# Building a concentration profile term by term

A flat metal disk of radius $a$ sits in an insulating plane. Molecules diffuse to it steadily (diffusion coefficient $D$) and react there in one direction, with rate constant $k$. Suppose we analyse the disk's current with the simpler formula for a hemisphere, chosen to have the same maximum current. We then get an apparent constant $k_h$. To calculate $k_h/k$, we write the concentration across the disk's surface as a series and cut it after a few terms.

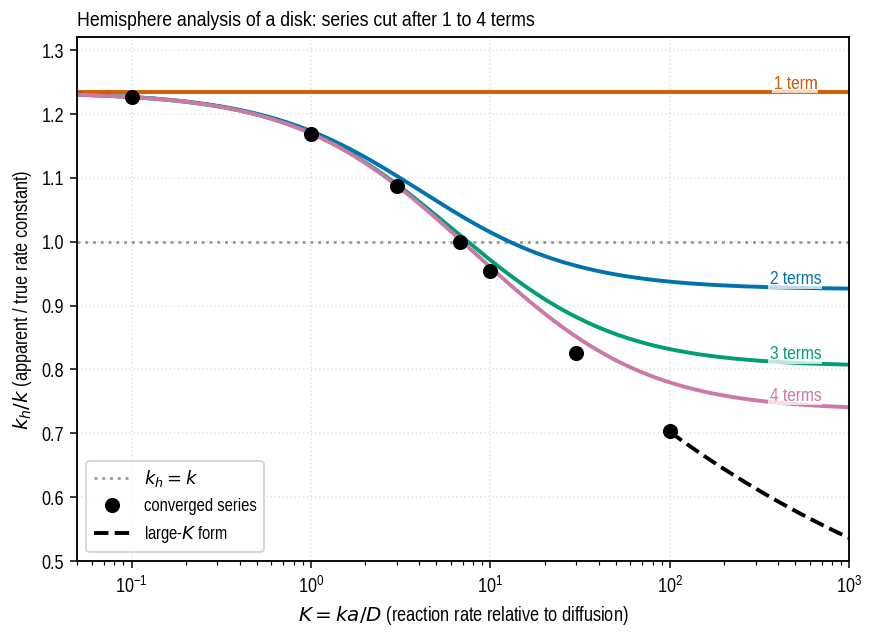

**One term: a constant.** The orange line assumes the same concentration everywhere on the disk. Only the areas then differ: the hemisphere has $8/\pi^2$ of the disk's area, so $k_h/k=\pi^2/8$ at every $K$.

**Two terms: a parabola.** Molecules reach the rim more easily than the centre, so the concentration is higher there. The blue curve allows for this with a term in $\rho^2$, where $\rho$ is the distance from the centre. Compare it with the black point at $K=10$: the two lie on opposite sides of the dotted line, so they disagree even on whether the hemisphere gives too large or too small a constant.

**Three and four terms: finer shape.** Terms in $\rho^4$ and $\rho^6$ let the profile bend more sharply near the rim. Follow each curve from the left and note where it leaves the points. Each added term postpones the parting.

**The dashed line: what is still missing.** At the right edge, the steps from one solid curve to the next shrink, and the last is only about 0.07. Yet from the pink curve down to the dashed line there remains about 0.20, roughly three times that step. When reaction is fast, the concentration grows towards the rim as $1/\sqrt{a^2-\rho^2}$, ever more steeply, until only about $a/K$ from the edge. At $K=1000$ that is a thousandth of the radius, far too close to the edge for four smooth terms to follow.

A small last step therefore does not prove that a series is nearly complete. The number of terms needed depends on the finest detail that matters.